# What hold at peak temperature is equivalent to a silicidation spike?

I am modelling Pd₂Si growth in a low-temperature spike anneal. The wafer starts at 300 K, peaks at 600 K and returns to 300 K without a hold. I treat the growth as diffusion-limited, with an assumed activation energy of 1.4 eV and an assumed growth constant of 2 nm²/s at 500 K.

I have two candidate temperature profiles:

- **Sharp:** a linear rise at 100 K/s, then a linear fall at 50 K/s.
- **Rounded:** a parabola whose downward curvature is 100 K/s².

How long a hold at the peak temperature would grow the same film? How thick is that film, and what peak would the sharp spike need for 20 nm?

---

## Answer

Each profile reduces to one equivalent time $t_{\rm eff}$. For a high barrier, $E\gg kT_p$,

$$
t_{\rm eff}\simeq\frac{kT_p^2}{E}\left(\frac1{r_u}+\frac1{r_d}\right)\ \text{(sharp)},\qquad
t_{\rm eff}\simeq T_p\sqrt{\frac{2\pi k}{Ec}}\ \text{(rounded)}.
$$

Here $k$ is Boltzmann's constant, $T_p$ the absolute peak temperature, $r_u$ and $r_d$ the positive magnitudes of the ramp rates, and $c=-\mathrm d^2T/\mathrm dt^2$ the curvature at the peak. The five problems below derive these forms, bound their error and apply them.

### Problem 1: From a growth law to an equivalent time

A silicide layer of thickness $x$ grows at the rate $\mathrm dx/\mathrm dt=K(T)/(2x)$, with $K=K_0e^{-E/kT}$ and constant $K_0$. The layer has one temperature at each instant, and neither metal nor silicon runs out. Find the thickness after an arbitrary profile $T(t)$ with maximum $T_p$.

**Solution.** Multiply the rate by $2x$:

$$
\frac{\mathrm d(x^2)}{\mathrm dt}=K(T(t)).
$$

The right side does not contain $x$, so it integrates directly. For initial thickness $x_0$,

$$
x^2=x_0^2+K(T_p)\,t_{\rm eff},\qquad
t_{\rm eff}=\int \exp\left[-\frac Ek\left(\frac1{T(t)}-\frac1{T_p}\right)\right]\mathrm dt .
$$

A hold at $T_p$ lasting $t_{\rm eff}$ gives the same $x$. The equivalent time does not depend on $x_0$ or $K_0$. For $x_0=0$ the result is $x^2=K(T_p)t_{\rm eff}$.

### Problem 2: Count the time spent near the peak

Express $t_{\rm eff}$ through the time the wafer spends above each temperature.

**Solution.** Define

$$
\varepsilon=\frac{E}{kT_p},\qquad w(t)=\varepsilon\left(\frac{T_p}{T(t)}-1\right)\ge0 .
$$

The integrand of Problem 1 is then $e^{-w(t)}$. Write it as $e^{-w(t)}=\int_{w(t)}^\infty e^{-s}\,\mathrm ds$ and exchange the two integrations, which is allowed because the integrand is non-negative:

$$
t_{\rm eff}=\int_0^\infty e^{-s}\,\tau(s)\,\mathrm ds .
$$

Here $\tau(s)$ is the total time with $w(t)<s$. That condition means that the temperature lies less than

$$
\Delta(s)=T_p-\frac{T_p}{1+s/\varepsilon}=\frac{T_p\,s}{\varepsilon+s}
$$

below the peak. Any part of the profile with $w\ge s$ contributes at most $e^{-s}$ times its duration.

### Problem 3: The sharp peak

The temperature rises linearly at $r_u$ to $T_p$ and falls linearly at $r_d$. Extend both ramps down to $T\to0$ and find $t_{\rm eff}$.

**Solution.** The wafer crosses the interval $\Delta(s)$ once on each ramp, so

$$
\tau(s)=\Delta(s)\left(\frac1{r_u}+\frac1{r_d}\right).
$$

Insert this into the result of Problem 2, with $T_p/\varepsilon=kT_p^2/E$:

$$
t_{\rm eff}=\frac{kT_p^2}{E}\left(\frac1{r_u}+\frac1{r_d}\right)J_1,\qquad
J_1=\int_0^\infty\frac{s\,e^{-s}}{1+s/\varepsilon}\,\mathrm ds .
$$

For $y>0$, $1-y<1/(1+y)<1$. With $\int_0^\infty s\,e^{-s}\mathrm ds=1$ and $\int_0^\infty s^2e^{-s}\mathrm ds=2$, this gives

$$
1-\frac2\varepsilon<J_1<1 .
$$

Thus $J_1\to1$ as $\varepsilon\to\infty$, which proves the sharp-peak form. The closed form overestimates the integral by less than the fraction $2/\varepsilon$ of the closed form itself.

### Problem 4: The rounded peak

Repeat the calculation for $T(t)=T_p-\tfrac12ct^2$, again extended down to $T\to0$.

**Solution.** The wafer is within $\Delta(s)$ of the peak while $|t|<\sqrt{2\Delta(s)/c}$. Therefore

$$
\tau(s)=2\sqrt{\frac{2\Delta(s)}{c}}
=2\sqrt{\frac{2T_p}{c\,\varepsilon}}\,\frac{\sqrt s}{\sqrt{1+s/\varepsilon}} .
$$

Since $\int_0^\infty\sqrt s\,e^{-s}\mathrm ds=\sqrt\pi/2$, separate this factor to obtain

$$
t_{\rm eff}=T_p\sqrt{\frac{2\pi k}{Ec}}\;J_2,\qquad
J_2=\frac2{\sqrt\pi}\int_0^\infty\frac{\sqrt s\,e^{-s}}{\sqrt{1+s/\varepsilon}}\,\mathrm ds .
$$

The function $(1+y)^{-1/2}$ is convex and lies above its tangent $1-y/2$ for $y>0$; it also lies below 1. With $\int_0^\infty s^{3/2}e^{-s}\mathrm ds=3\sqrt\pi/4$,

$$
1-\frac3{4\varepsilon}<J_2<1 .
$$

Again $J_2\to1$ as $\varepsilon\to\infty$, which proves the rounded-peak form.

The two shapes scale differently. Doubling both ramp rates halves the closed-form $t_{\rm eff}$ of a sharp peak, while doubling the curvature divides that of a rounded peak by $\sqrt2$.

### Problem 5: The Pd₂Si spike

Apply the results to the two profiles in the question, with no silicide at the start. Then find the sharp-spike peak temperature for a film of 20 nm.

**Solution.** The barrier parameter is $\varepsilon=$ 27.1. The assumed growth constant, carried from the reference temperature $T_r=$ 500 K to the peak, becomes

$$
K(T_p)=K(T_r)\exp\left[-\frac Ek\left(\frac1{T_p}-\frac1{T_r}\right)\right],
$$

which is 450 nm²/s.

The real profiles stop at 300 K instead of continuing towards zero. At that temperature the weight $e^{-w}$ is 1.7 × 10⁻¹², so each second spent there adds 1.7 × 10⁻¹² s to $t_{\rm eff}$. The table compares the closed forms with direct integration over the profiles between 300 K and the peak.

| Quantity | Sharp | Rounded |
|---|---:|---:|
| $t_{\rm eff}$, closed form (s) | 0.665 | 1.18 |
| $t_{\rm eff}$, direct integral (s) | 0.620 | 1.15 |
| $x$, closed form (nm) | 17.3 | 23.0 |
| $x$, direct integral (nm) | 16.7 | 22.7 |

The rounded spike grows the thicker film. By direct integration, the sharp spike matches a hold of 0.620 s at 600 K, or one of 140 s at 500 K.

For the target thickness, keep the ramp rates and change the peak to $T_p'=yT_p$. In the closed form, $K$ changes by $e^{\varepsilon(1-1/y)}$ and $t_{\rm eff}$ by $y^2$. With $x_s$ the closed-form thickness at the original peak and $x_t$ the target,

$$
\left(\frac{x_t}{x_s}\right)^2=y^2e^{\varepsilon(1-1/y)} .
$$

The right side increases with $y$, so there is one solution. It gives **$T_p'=$ 606.1 K**. Including the factor $J_1$ at this new peak gives a thickness of 19.3 nm, slightly below the target because the closed form overestimates $t_{\rm eff}$.

The sharp and rounded spikes are compared here by their closed-form film thickness as the peak temperature varies, with the ramp rates held at 100 and 50 K/s, the curvature at 100 K/s², and the barrier and growth constant at their assumed values. Both films thicken with peak temperature, and the sharp spike meets the 20 nm target at $T_p'$. The rounded spike grows the thicker film throughout this range, so it reaches the target at a lower peak.

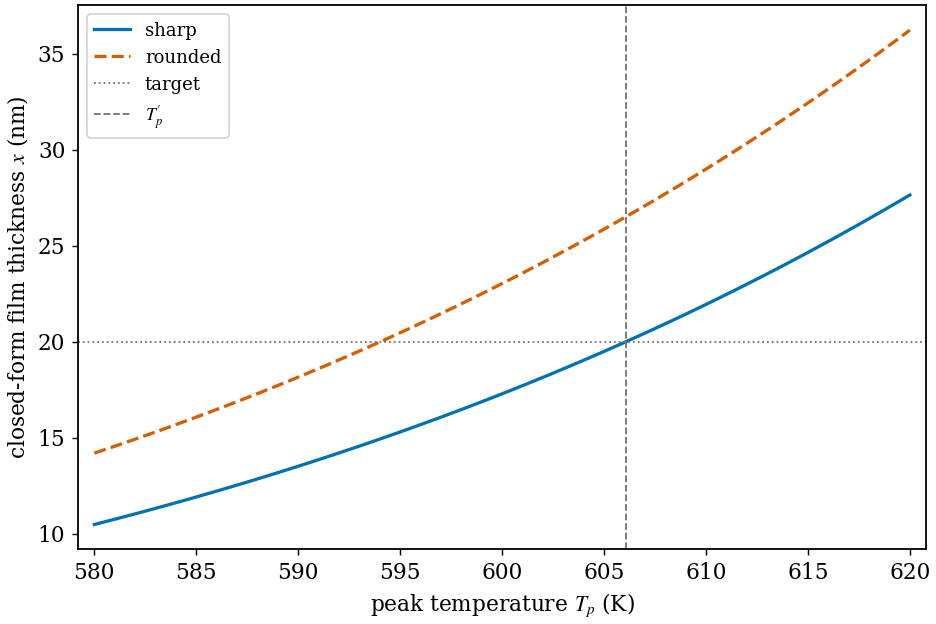

These temperatures, times and thicknesses belong to the model with the assumed barrier and growth constant.